# Spin weights of a UHF determinant: limits and scaling

## The generating function

I take a normalized unrestricted Hartree–Fock (UHF) determinant $\Phi$, measure spin in units of $\hbar$, and set $M=(N_\uparrow-N_\downarrow)/2\ge0$. The weight $w_S$ is the squared norm of the component of $\Phi$ with total spin $S$.

A singular-value decomposition of the overlap between up and down spatial orbitals gives pairs with $\langle a_i|b_j\rangle=T_i\delta_{ij}$, $0\le T_i\le1$, and $2M$ leftover up orbitals orthogonal to every $b_j$. I call a pair broken if $x_i=1-T_i^2>0$, and let $p$ count the broken pairs.

With $c=\cos(\beta/2)$ and $s=\sin(\beta/2)$, the overlap matrix between the spin orbitals and their images under $e^{-i\beta S_y}$ splits into $2M$ diagonal entries $c$ and one block $\begin{pmatrix}c&-sT_i\\ sT_i&c\end{pmatrix}$ per pair. Its determinant is

$$G(\beta)=\langle\Phi|e^{-i\beta S_y}|\Phi\rangle=c^{2M}\prod_i\left[1-(1-T_i^2)s^2\right].\tag{1}$$

The rotation conserves $S$, so $G=\sum_S w_S\,d^S_{MM}(\beta)$. Orthogonality of the Wigner functions gives

$$w_S=\frac{2S+1}{2}\int_0^\pi\sin\beta\;d^S_{MM}(\beta)\,G(\beta)\,d\beta.\tag{2}$$

I put $u=s^2$, $k=S-M$ and $Q(u)=\prod_i(1-x_iu)$. In Jacobi polynomials $d^S_{MM}=(1-u)^MP_k^{(0,2M)}(1-2u)$, and Rodrigues' formula reads

$$(1-u)^{2M}P_k^{(0,2M)}(1-2u)=\frac1{k!}\frac{d^k}{du^k}\left[u^k(1-u)^{k+2M}\right].$$

Integrating (2) by parts $k$ times, with vanishing boundary terms, I get

$$w_S=(2S+1)\int_0^1u^k(1-u)^{k+2M}\,\frac{(-1)^kQ^{(k)}(u)}{k!}\,du.\tag{3}$$

Since $Q$ has degree $p$, the weight vanishes for $S>M+p$. For $0\le k\le p$ the integrand is positive inside the interval, so every spin from $M$ to $M+p$ occurs.

## Dimensional analysis

The weights depend on the pure numbers $M$ and $x_i$. A common dilation of all orbitals preserves their overlaps and hence every $w_S$. Lengths and energies must therefore enter through ratios.

I define $\lambda=\sum_ix_i$ and $\mu=\sum_ix_i^2\le\lambda$. Comparing $G=1-(M+\lambda)u+\dots$ with $d^S_{MM}=1-[S(S+1)-M^2]u+\dots$ gives

$$\langle\hat S^2\rangle=M(M+1)+\lambda,$$

so $\lambda$ is the spin contamination.

## Weakly broken pairs

I expand $Q=\sum_j(-u)^je_j$, where $e_j$ is the elementary symmetric polynomial of degree $j$ in the $x_i$, with $e_0=1$ and $e_1=\lambda$. Each term of (3) is an Euler beta integral $B$:

$$w_S=(2S+1)\sum_{j=k}^p(-1)^{j-k}\binom jk B(j+1,k+2M+1)\,e_j.\tag{4}$$

When all $x_i$ are of a small order $x$, at fixed $p$ and $M$, the first two terms give

$$w_S=\binom{2S}{k}^{-1}\left[e_k-\frac{(k+1)^2}{2S+2}\,e_{k+1}+O(x^{k+2})\right].\tag{5}$$

Each additional unit of spin costs one power of $x$. The lowest component has $w_M=1-\lambda/(2M+2)+O(x^2)$, so its depletion is governed by $\lambda/(2M+2)$.

## Nearly fully broken pairs

If all $p$ broken pairs have $T_i=0$, then $Q=(1-u)^p$, and (3) gives the weights

$$W_p(S)=\frac{(2S+1)\,p!\,(p+2M)!}{(p-k)!\,(p+k+2M+1)!}.\tag{6}$$

The ratio of neighbours is

$$\frac{W_p(S+1)}{W_p(S)}=\frac{(2S+3)(p+M-S)}{(2S+1)(p+M+S+2)}.$$

Spin $S+1$ therefore outweighs spin $S$ when $p+M+1>2(S+1)^2$. At $M=0$, singlet and triplet tie at $p=1$, and triplet and quintet tie at $p=7$.

For small overlaps I set $\tau=\sum T_i^2$, summed over the $p\ge1$ broken pairs. Then $Q=(1-u)^p+\tau[(1-u)^{p-1}-(1-u)^p]+O(\tau^2)$. Equation (3) is linear in $Q$, so the correction is $\tau(W_{p-1}-W_p)$, or

$$w_S=W_p(S)\left[1+\tau\,\frac{p+M(M+1)-S(S+1)}{p(p+2M)}\right]+O(\tau^2).\tag{7}$$

A small overlap thus raises the weights whose $S(S+1)$ lies below the fully broken mean and lowers those above it.

## Many broken pairs

At $M=0$, equation (2) becomes $w_S=(2S+1)\int_0^1P_S(1-2u)\,Q\,du$, with Legendre polynomials $P_S$. For large $\lambda$, the bound $Q\le e^{-\lambda u}$ confines the integral to $u\sim1/\lambda$. There I use $\ln Q=-\lambda u-\mu u^2/2+\dots$ and $P_S=1-S(S+1)u+\dots$ to find, at fixed $S$,

$$w_S=\frac{2S+1}{\lambda}\left[1-\frac{S(S+1)+\mu/\lambda}{\lambda}+O(\lambda^{-2})\right].\tag{8}$$

The singlet weight falls as $1/\lambda$. For $p$ equal pairs the integral is $w_0=[1-(1-x)^{p+1}]/[(p+1)x]$, which joins this tail to the weak limit $1-\lambda/2$.

The correction in (8) reaches order one at $S\sim\sqrt\lambda$. Holding $S/\sqrt\lambda$ fixed, I use the Bessel limit $P_S(1-2u)\to J_0\big((2S+1)\sqrt u\big)$ and obtain

$$w_S\simeq\frac{2S+1}{\lambda}\,e^{-(S+1/2)^2/\lambda}.\tag{9}$$

This distribution peaks at $S+\tfrac12=\sqrt{\lambda/2}$.

## Large spin projection

At fixed $x_i$ and $k$, successive terms of (4) fall by a factor of order $1/M$, leaving $w_S\simeq k!\,e_k/(2M)^k$.

To locate the crossover I let $M$ and $\lambda$ grow together at fixed $\rho=\lambda/(2M)$. With $u=v/(2M)$, the Rodrigues expression tends to $e^{-v}L_k(v)$, where $L_k$ is a Laguerre polynomial, and $Q$ tends to $e^{-\rho v}$. Hence

$$w_{M+k}\to\int_0^\infty e^{-(1+\rho)v}L_k(v)\,dv=\frac{\rho^k}{(1+\rho)^{k+1}}.$$

The distribution is geometric, and the lowest spin keeps more than half of the norm for $\lambda<2M$.

## Dissociated N₂

I model N₂ with $M=0$, four pairs (1s and 2s on each atom) assumed to have $T=1$, and three 2p pairs that can break. Equation (4) gives

$$w_0=1-\frac{e_1}2+\frac{e_2}3-\frac{e_3}4,\qquad w_1=\frac{e_1}2-\frac{e_2}2+\frac{9e_3}{20},$$

$$w_2=\frac{e_2}6-\frac{e_3}4,\qquad w_3=\frac{e_3}{20}.$$

At dissociation I put three up 2p electrons on one atom and three down on the other, so their overlaps vanish and $\langle\hat S^2\rangle=3$. To first order in $\tau$, equation (7) gives

$$w_0=\tfrac14\left(1+\tfrac\tau3\right),\quad w_1=\tfrac9{20}\left(1+\tfrac\tau9\right),\quad w_2=\tfrac14\left(1-\tfrac\tau3\right),\quad w_3=\tfrac1{20}(1-\tau).$$

At $\tau=0$ the triplet is the largest component and the singlet holds a quarter of the norm. The large-$\lambda$ form (9), evaluated at $\lambda=3$, gives 0.307, 0.472, 0.208 and 0.0393 for $S=0$ to $3$.

The triplet overtakes the singlet where

$$w_0-w_1=1-e_1+\tfrac56e_2-\tfrac7{10}e_3=0.$$

One broken pair reaches this point at $\lambda=1$. Two equal pairs reach it at $x_*=(6-\sqrt6)/5$, or $\lambda=$ 1.42, and three equal pairs at $\lambda=$ 1.62.

## Crossovers in bond length

To introduce a length, I treat each bond as an independent pair of orthonormal sites with hopping $t_i>0$ and on-site repulsion $U>0$. The orbitals $a=(\cos\theta,\sin\theta)$ and $b=(\sin\theta,\cos\theta)$ have $T=\sin2\theta$ and energy $-2t_iT+UT^2/2$. The minimum lies at $T_i=\min(1,2t_i/U)$.

I assume $2t_i/U=e^{-(R-R_i)/\ell}$ at bond length $R$. The assumed onsets are $R_\pi=$ 1.2 Å for two π pairs and $R_\sigma=$ 1.6 Å for the σ pair, and the assumed decay length is $\ell=$ 0.5 Å. The distances and finite-$R$ weights below belong to this model.

| $R$ (Å) | $\lambda$ | $w_0$ | $w_1$ | $w_2$ | $w_3$ |
|---|---|---|---|---|---|
| 1.3 | 0.659 | 0.7065 | 0.2753 | 0.0181 | 0 |
| 1.5 | 1.398 | 0.4640 | 0.4546 | 0.0814 | 0 |
| 1.8 | 2.369 | 0.3110 | 0.4754 | 0.1909 | 0.0228 |
| 2.5 | 2.962 | 0.2532 | 0.4519 | 0.2468 | 0.0481 |
| $\infty$ | 3 | 0.2500 | 0.4500 | 0.2500 | 0.0500 |

For $R\le R_\pi$ the determinant is a pure singlet. Between the onsets, $x_\pi=1-e^{-2\delta}$ with $\delta=(R-R_\pi)/\ell$, and $w_3=0$. For small $\delta$,

$$w_1=2\delta-4\delta^2+O(\delta^3),\qquad w_2=\tfrac23\delta^2-\tfrac43\delta^3+O(\delta^4).$$

The singlet–triplet crossover lies at $R_\pi-(\ell/2)\ln(1-x_*)=$ 1.51 Å, before the σ pair breaks.

How does the norm pass from the singlet to the higher spins as the bond stretches? I plot the four weights from (4) against $R$, holding $R_\pi=$ 1.2 Å, $R_\sigma=$ 1.6 Å and $\ell=$ 0.5 Å fixed. The singlet falls steeply beyond $R_\pi$ and crosses the triplet between the two onsets, the septet appears only beyond $R_\sigma$, and all four level off toward their dissociation values, with singlet and quintet approaching $\tfrac14$ from opposite sides.

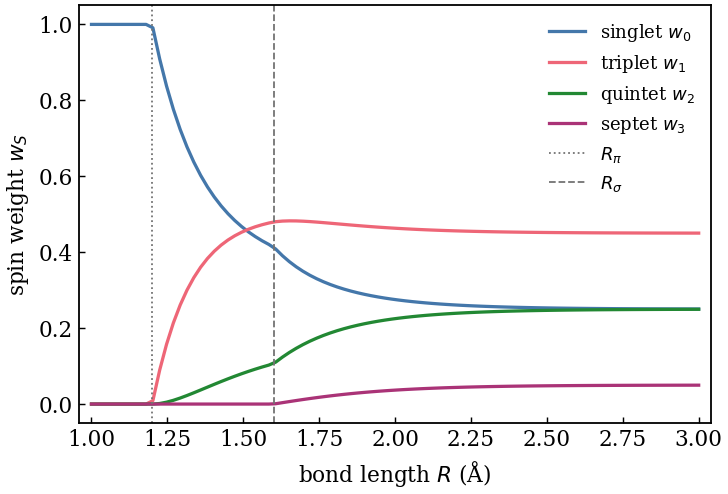

Beyond $R_\sigma$ the squared overlaps of the three broken pairs sum to

$$\tau=e^{-2(R-R_d)/\ell},\qquad R_d=R_\sigma+\frac\ell2\ln\left[1+2e^{-2(R_\sigma-R_\pi)/\ell}\right],$$

with $R_d=$ 1.68 Å. The weights therefore approach their dissociation values with decay length $\ell/2$. At 2.5 Å, $\tau=$ 0.0384, and the first-order singlet weight is 0.25320, against 0.25322 from (4). The septet has the largest relative first-order correction, of magnitude $\tau$, which drops below 0.01 beyond $R=$ 2.84 Å.